# Rotational energy surface of an octahedral top: sixfold and eightfold clusters

## 1. Conventions and premises

Angular momentum is measured in units of $\hbar$. The axes $x,y,z$ are the three fourfold axes of the molecule. Body-fixed components obey $[J_x,J_y]=-iJ_z$. Reversing the sign of all three gives $[J_x,J_y]=iJ_z$ and leaves an even Hamiltonian unchanged, so the latter form is used. Write

$$X=J(J+1),\qquad L=J+\tfrac12 .$$

A *manifold* is the set of $2J+1$ states $|K\rangle$ with $J_z|K\rangle=K|K\rangle$ at fixed $J$. The degeneracy in the space-fixed projection and nuclear-spin weights are not counted.

1. The molecule is octahedral, with rotation group $O$, and is in an isolated nondegenerate vibrational state.
2. Its effective Hamiltonian is invariant under $O$. It is a real combination of fully symmetrised products of $J_x,J_y,J_z$, of even degree (time reversal) and of degree four at most.
3. In the semiclassical steps $J\gg1$. The operator $\mathbf J$ becomes a classical vector of length $L$, and the anisotropic term is replaced by its part of highest degree.
4. Each closed orbit is quantised separately by the Bohr–Sommerfeld rule. Tunnelling between orbits is left out.

## 2. The effective Hamiltonian

Centrifugal distortion supplies terms of degree four. Let a coordinate $Q$ with potential $\tfrac12\kappa Q^2$ change the inverse inertia tensor by $\boldsymbol\mu Q$. At fixed classical $\mathbf J$ the added energy is

$$\tfrac12\hbar^2Q\,\mathbf J\cdot\boldsymbol\mu\,\mathbf J+\tfrac12\kappa Q^2 .$$

Its minimum over $Q$ is $-\hbar^4(\mathbf J\cdot\boldsymbol\mu\,\mathbf J)^2/8\kappa$, which is quartic in $\mathbf J$.

Symmetry fixes the form of these terms. Symmetrised products transform like ordinary monomials $x^ay^bz^c$.

- A half-turn about a coordinate axis reverses two components. In an invariant, $a,b,c$ therefore have the same parity.
- The degree is even, so all three exponents are even.
- A threefold rotation permutes $x,y,z$ cyclically. This leaves $x^2+y^2+z^2$ in degree two, and $x^4+y^4+z^4$ and $x^2y^2+y^2z^2+z^2x^2$ in degree four.
- The last sum equals $\tfrac12[(x^2+y^2+z^2)^2-(x^4+y^4+z^4)]$.

One anisotropic invariant remains:

$$H=BX-DX^2+10D_t\,T,\qquad T=J_x^4+J_y^4+J_z^4-\tfrac35X^2+\tfrac15X. \tag{1}$$

The factor 10 is the convention that defines the tensor constant $D_t$. The scalar terms in $T$ make it traceless: $\sum_KK^4=(2J+1)X(3X-1)/15$, and the three axes give equal traces.

Energies are measured from $BX-DX^2$, which is then the centre of gravity of the manifold. Take $D_t>0$; a negative value turns the pattern upside down.

## 3. Matrix of the tensor term

With $J_\pm=J_x\pm iJ_y$,

$$J_x^4+J_y^4=\tfrac1{16}\left[(J_++J_-)^4+(J_+-J_-)^4\right]=\tfrac18\left(J_+^4+J_-^4+S\right).$$

Terms with an odd number of $J_-$ cancel. $S$ is the sum of the six orderings of two raising and two lowering operators, and is diagonal in $K$.

Put $a_K=X-K(K+1)$, so that $J_+|K\rangle=\sqrt{a_K}\,|K+1\rangle$. One ordering goes two steps up and back, one goes two steps down and back, and four return to $K$ halfway. Hence

$$S_{KK}=a_Ka_{K+1}+a_{K-1}a_{K-2}+(a_K+a_{K-1})^2=6\left[(X-K^2)^2+K^2\right]-4(X-K^2) .$$

Insert this in (1):

$$\begin{aligned}\langle K|10T|K\rangle&=\tfrac12\left[35(K^4-K^2)-30(X-2)K^2+3X(X-2)\right],\\ \langle K+4|10T|K\rangle&=\tfrac54\sqrt{a_Ka_{K+1}a_{K+2}a_{K+3}} .\end{aligned} \tag{2}$$

The matrix is real and symmetric. It splits into four tridiagonal blocks labelled by $K \bmod 4$. The map $K\to-K$ shows that blocks 1 and 3 have the same eigenvalues.

## 4. The rotational energy surface

By premise 3, set $\mathbf J=L\,(x,y,z)$ with $x^2+y^2+z^2=1$. Then

$$E=10D_tL^4\left(f-\tfrac35\right),\qquad f=x^4+y^4+z^4. \tag{3}$$

The *rotational energy surface* is the radial plot of $E$, plus a constant, against the direction of $\mathbf J$ in the molecule.

The commutators give the classical equation of motion $\hbar\,\dot{\mathbf J}=\nabla_{\mathbf J}E\times\mathbf J$. The velocity is perpendicular to both $\mathbf J$ and $\nabla_{\mathbf J}E$. Length and energy are conserved, so the orbits follow the contours $f=\varepsilon$ on the unit sphere.

**Stationary points.** A Lagrange multiplier $\lambda$ gives $4x^3=2\lambda x$, and likewise for $y$ and $z$. Each component is zero or has square $\lambda/2$. With $m$ nonzero components each of these squares is $1/m$, so $f_0=m\cdot m^{-2}=1/m$.

**Curvature.** Let $\mathbf e$ be a stationary direction and $\mathbf t$ a unit tangent there. Move to $\mathbf e\cos\theta+\mathbf t\sin\theta$. Since $e_i^3=f_0e_i$, the linear term $4\theta\sum_ie_i^3t_i=4\theta f_0\,\mathbf e\cdot\mathbf t$ vanishes. With $\cos^4\theta=1-2\theta^2+\dots$,

$$f=f_0+\Big(6\sum_ie_i^2t_i^2-2f_0\Big)\theta^2+O(\theta^3). \tag{4}$$

- For $\mathbf e=(0,0,1)$ the sum is $0$ for every $\mathbf t$.
- For $\mathbf e=(1,1,1)/\sqrt3$ it is $\tfrac13$ for every $\mathbf t$.
- For $\mathbf e=(1,1,0)/\sqrt2$ it is $\tfrac12$ along $(1,-1,0)/\sqrt2$ and $0$ along $(0,0,1)$.

| Axis | Directions | $f_0$ | $E/D_tL^4$ | Coefficient of $\theta^2$ | Type |
|---|---|---|---|---|---|
| $C_4$ | 6 | $1$ | $4$ | $-2$ | maximum |
| $C_2$ | 12 | $1/2$ | $-1$ | $+2$ and $-1$ | saddle |
| $C_3$ | 8 | $1/3$ | $-8/3$ | $+4/3$ | minimum |

The surface has six hills and eight valleys. Its energy span is $\tfrac{20}3D_tL^4$, of which three quarters lies above the saddles.

## 5. The separatrices

The separatrices form the contour through the saddles, $f=\tfrac12$. Multiplying out gives

$$(x+y+z)(-x+y+z)(x-y+z)(x+y-z)=2(x^2y^2+y^2z^2+z^2x^2)-f=1-2f .$$

So $f=\tfrac12$ holds when one factor vanishes. The separatrices are the four great circles

$$x\pm y\pm z=0, \tag{5}$$

each perpendicular to a threefold axis.

The angle between a direction $\mathbf e$ and a great circle with unit normal $\mathbf m$ is $\arcsin|\mathbf e\cdot\mathbf m|$. The closest approach of the separatrices is therefore

- to a $C_4$ axis, $\arcsin(1/\sqrt3)=$ 35.3°;
- to a $C_3$ axis, $\arcsin(1/3)=$ 19.5°.

**Areas.** Put $\gamma=\arccos\tfrac13$. The interior angle of a spherical polygon is $\pi$ minus the angle between the inward normals of the two sides. By Girard's theorem the solid angle of a polygon with $q$ sides is its angle sum minus $(q-2)\pi$.

*Hill around $(0,0,1)$.* The region is $z>|x|+|y|$. One of the four factors is negative there, so $f>\tfrac12$. It is a spherical square with inward normals $(\pm1,\pm1,1)/\sqrt3$. Adjacent normals have scalar product $\tfrac13$, so each interior angle is $\pi-\gamma$.

*Valley around $(1,1,1)/\sqrt3$.* The region is $x<y+z$, $y<z+x$, $z<x+y$. All four factors are positive, so $f<\tfrac12$. It is a spherical triangle with inward normals $(-1,1,1)/\sqrt3$ and its permutations. Their scalar products are $-\tfrac13$, so each interior angle is $\gamma$.

The solid angles of one hill and one valley are

$$\Omega_4^{s}=2\pi-4\gamma,\qquad \Omega_3^{s}=3\gamma-\pi, \tag{6}$$

or 1.359 sr and 0.5513 sr. Since $6\Omega_4^s+8\Omega_3^s=4\pi$, the hills and valleys fill the sphere. Each contains one stationary point, so its contours are nested loops around that point.

## 6. Quantisation and the number of clusters

Let $\varphi$ be the azimuth about $z$. The equation of motion becomes $\hbar\dot\varphi=\partial E/\partial J_z$ and $\hbar\dot J_z=-\partial E/\partial\varphi$. Thus $\varphi$ and $\hbar J_z$ are canonically conjugate.

The element of phase area is $\hbar\,dJ_z\,d\varphi=\hbar L\,d\Omega$. It does not depend on the choice of polar axis. For a loop enclosing the solid angle $\Omega$, premise 4 reads

$$L\,\Omega=2\pi\left(n+\tfrac12\right),\qquad n=0,1,2,\dots \tag{7}$$

Two consequences support the choice $L=J+\tfrac12$.

- The whole sphere holds $4\pi L/2\pi=2J+1$ states.
- A circle of angular radius $\theta$ has $\Omega=2\pi(1-\cos\theta)$. Then (7) gives the projection $L\cos\theta=J-n$, an integer.

Each orbit is accordingly labelled by $K=J-n$, referred to its own axis.

The group $O$ carries each hill into every other hill, and each valley into every other valley. A solution of (7) with $\varepsilon>\tfrac12$ therefore occurs six times at the same energy: a **sixfold cluster**. A solution with $\varepsilon<\tfrac12$ occurs eight times: an **eightfold cluster**. The subscript $p=4$ or $3$ below is the order of the axis, and the cluster has $24/p$ states.

A loop must fit inside its separatrix, so $n+\tfrac12<L\Omega_p^s/2\pi$. The number of clusters $N_p$ is the integer nearest to $L\Omega_p^s/2\pi$:

$$N_4\simeq\Big(1-\frac{2\gamma}{\pi}\Big)L,\qquad N_3\simeq\frac{3\gamma-\pi}{2\pi}\,L. \tag{8}$$

For large $J$ there are about 0.216 $J$ sixfold and 0.088 $J$ eightfold clusters. They take the fractions $6\Omega_4^s/4\pi=$ 0.649 and $8\Omega_3^s/4\pi=$ 0.351 of the states. None of these numbers depends on $D_t$.

## 7. Cluster energies

### Edges of the manifold

Near an extremum, (4) makes the contours circles with $\Omega=\pi\theta^2$ to leading order. Equation (7) gives $\theta_n^2=(2n+1)/L$. Insert $f=1-2\theta_n^2$ and $f=\tfrac13+\tfrac43\theta_n^2$ in (3):

$$\begin{aligned}E_n^{(4)}&\simeq4D_tL^4-40D_tL^3\left(n+\tfrac12\right),\\ E_n^{(3)}&\simeq-\tfrac83D_tL^4+\tfrac{80}3D_tL^3\left(n+\tfrac12\right).\end{aligned}$$

The spacings at the upper and lower edges are

$$\Delta_4=40D_tL^3,\qquad \Delta_3=\tfrac{80}3D_tL^3. \tag{9}$$

To leading order in $J$ these are $40D_tJ^3$ and $\tfrac{80}3D_tJ^3$, in the ratio $3:2$.

### General contour

Use $x^2+y^2=1-z^2$ and $\cos^4\varphi+\sin^4\varphi=\tfrac14(3+\cos4\varphi)$:

$$f=z^4+(1-z^2)^2g,\qquad g=\tfrac14(3+\cos4\varphi).$$

The condition $f=\varepsilon$ is a quadratic in $z^2$, namely $(1+g)z^4-2gz^2+g-\varepsilon=0$. Its roots are

$$z_\pm^2=\frac{g\pm\sqrt{\varepsilon(1+g)-g}}{1+g}.$$

For $\varepsilon>\tfrac12$ the square root is real at every $\varphi$, because $g\le1$. The loop around $(0,0,1)$ is the branch nearer the pole, $z_+$.

For $\tfrac13<\varepsilon<\tfrac12$ the square root is real where $g\le\varepsilon/(1-\varepsilon)$. In the first octant this means $\varphi_0\le\varphi\le\pi/2-\varphi_0$, with $\cos4\varphi_0=(7\varepsilon-3)/(1-\varepsilon)$. The branches $z_+$ and $z_-$ meet at both ends and enclose one valley.

With $d\Omega=dz\,d\varphi$ and the symmetry of $g$,

$$\Omega_4(\varepsilon)=8\int_0^{\pi/4}(1-z_+)\,d\varphi,\qquad \Omega_3(\varepsilon)=2\int_{\varphi_0}^{\pi/4}(z_+-z_-)\,d\varphi. \tag{10}$$

At $\varepsilon=\tfrac12$ these reduce to (6). Solving (7) with (10) gives $\varepsilon_n$, and (3) with $f=\varepsilon_n$ gives the cluster energy.

## 8. Symmetry species in a cluster

A rotation by $2\pi/p$ about its own axis multiplies a circular-orbit state by $e^{-2\pi iK/p}$. This rotation commutes with $H$ and has discrete eigenvalues. The label $K\bmod p$ therefore survives a continuous deformation of the circle into the contour of $f$.

The $24/p$ copies are permuted by $O$, so they carry the representation induced from this character of the cyclic group $C_p$. The characters $\chi$ of $O$ are:

| Species | $1$ | $8C_3$ | $3C_4^2$ | $6C_4$ | $6C_2$ |
|---|---|---|---|---|---|
| $\mathrm A_1$ | 1 | 1 | 1 | 1 | 1 |
| $\mathrm A_2$ | 1 | 1 | 1 | −1 | −1 |
| $\mathrm E$ | 2 | −1 | 2 | 0 | 0 |
| $\mathrm F_1$ | 3 | 0 | −1 | 1 | −1 |
| $\mathrm F_2$ | 3 | 0 | −1 | −1 | 1 |

By Frobenius reciprocity a species occurs in the cluster as often as the character of $C_p$ occurs in that species:

$$m_4=\tfrac14\Big[\chi(1)+(-1)^K\chi(C_4^2)+2\chi(C_4)\cos\frac{\pi K}2\Big],\qquad m_3=\tfrac13\Big[\chi(1)+2\chi(C_3)\cos\frac{2\pi K}3\Big].$$

| Cluster | $K$ | Species |
|---|---|---|
| sixfold | $0 \bmod 4$ | $\mathrm A_1+\mathrm E+\mathrm F_1$ |
| sixfold | odd | $\mathrm F_1+\mathrm F_2$ |
| sixfold | $2 \bmod 4$ | $\mathrm A_2+\mathrm E+\mathrm F_2$ |
| eightfold | $0 \bmod 3$ | $\mathrm A_1+\mathrm A_2+\mathrm F_1+\mathrm F_2$ |
| eightfold | $\pm1 \bmod 3$ | $\mathrm E+\mathrm F_1+\mathrm F_2$ |

Each cluster contains several species. Its degeneracy thus follows from premise 4 and is not required by symmetry, and the eigenvalues of (2) can split within it.

**Range of validity.** Equations (1) and (2) rest on premises 1 and 2. Equations (3) to (6) and the areas (10) add premise 3. The clusters, their counts and their energies add premise 4. The spacings (9) also need $\theta_n\ll1$, that is $2n+1\ll L$.

## 9. Illustration: a model of the P(88) manifold of the $\nu_4$ band of SF₆

Model the molecule as an octahedral top. Assume that the lower and upper fine-structure levels both follow (1), with tensor constants $D_t''$ and $D_t'$ and the same quantum number $J=$ 88. In the upper state this number refers to the angular momentum left after the vibrational part is subtracted. Assume also that each line joins the same eigenvector of $T$ in the two states.

The line offsets from the centre of the manifold are then the eigenvalues of $10D_tT/h$, with the effective constant $D_t=D_t'-D_t''$. Take an assumed value $D_t/h=$ 20 Hz. All results below are the model's.

**Surface.** With $L=$ 88.5, equation (3) puts the maxima at 4908 MHz, the separatrices at -1227 MHz and the minima at -3272 MHz.

**Positions.** The semiclassical offsets come from (7), (10) and (3). For comparison, diagonalise (2) and group the sorted eigenvalues in sixes from the top and in eights from the bottom. The width is the distance between the highest and lowest member of a group.

| Cluster | $n$ | $K$ | $\varepsilon_n$ | Semiclassical (MHz) | Mean from (2) (MHz) | Width from (2) (Hz) |
|---|---|---|---|---|---|---|
| sixfold | 0 | 88 | 0.9777 | 4633.8 | 4635.7 | below 1 |
| sixfold | 1 | 87 | 0.9348 | 4107.1 | 4109.0 | below 1 |
| sixfold | 8 | 80 | 0.6931 | 1142.4 | 1144.1 | 6.1 |
| sixfold | 12 | 76 | 0.5969 | -38.3 | -36.2 | 2.6 × 10⁴ |
| sixfold | 16 | 72 | 0.5283 | -879.7 | -875.0 | 9.5 × 10⁶ |
| eightfold | 6 | 82 | 0.4842 | -1421.2 | -1429.9 | 2.2 × 10⁷ |
| eightfold | 4 | 84 | 0.4479 | -1865.8 | -1869.9 | 1.2 × 10⁶ |
| eightfold | 1 | 87 | 0.3762 | -2745.4 | -2748.2 | 400 |
| eightfold | 0 | 88 | 0.3481 | -3090.0 | -3092.7 | 5.5 |

In these rows the semiclassical offset differs from the mean by at most 8.7 MHz. The widths grow towards the separatrix from both sides.

**Spacings.** Equation (9) gives $\Delta_4/h=$ 555 MHz and $\Delta_3/h=$ 370 MHz. The gaps between $n=0$ and $n=1$ from (2) are smaller, 526.8 MHz and 344.4 MHz. The full areas (10) give 526.7 MHz and 344.6 MHz for these gaps.

The levels crowd together at the separatrix: the number of states below the energy $E$ rises most steeply there, and follows the straight line given by each spacing (9) only near the corresponding edge. The semiclassical curve is $8L\Omega_3/2\pi$ below the separatrix and $2L-6L\Omega_4/2\pi$ above it, with the areas (10), for $J=$ 88 and $D_t/h=$ 20 Hz. The tabulated means from (2), each placed at the middle of its group of six or eight states, lie close to this curve on both sides.

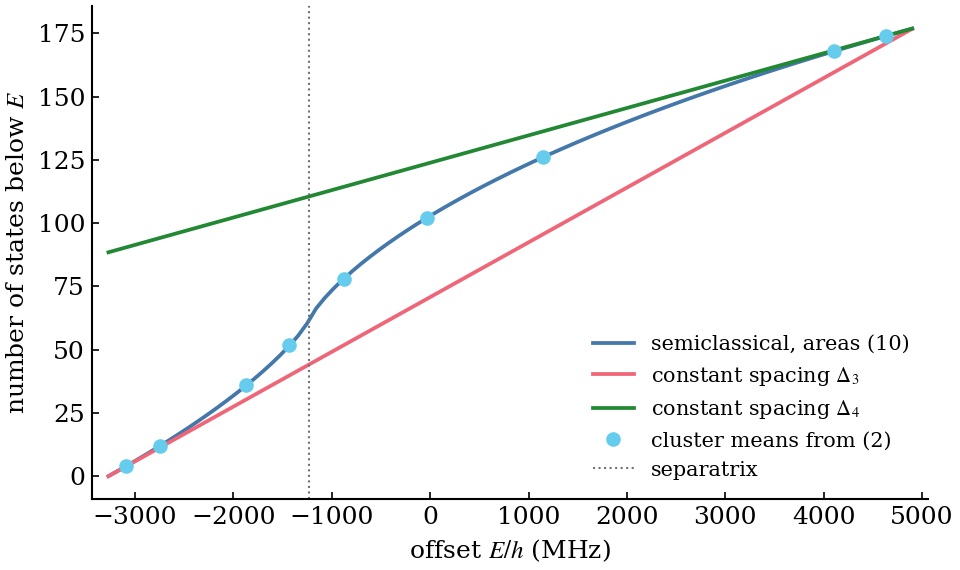

**Counts.** The right-hand sides of (8) are 19.15 and 7.76. This gives 19 sixfold clusters, with $K$ from 88 down to 70, and 8 eightfold clusters, with $K$ from 88 down to 81. Together they would hold 178 states, one more than the 177 of the manifold.

The characters identify the extra state. On the manifold a rotation by $\omega$ has the character $\sum_Ke^{-iK\omega}=\sin L\omega/\sin(\omega/2)$. Reduction with the table of section 8 gives

8 $\mathrm A_1$ + 7 $\mathrm A_2$ + 15 $\mathrm E$ + 22 $\mathrm F_1$ + 22 $\mathrm F_2$.

The sum over all clusters gives the same numbers, except for one additional $\mathrm A_2$. The two clusters next to the separatrix, sixfold $K=$ 70 and eightfold $K=$ 81, each call for an $\mathrm A_2$ level. Once the other clusters are filled, 13 states remain for these two, and they share a single $\mathrm A_2$ level.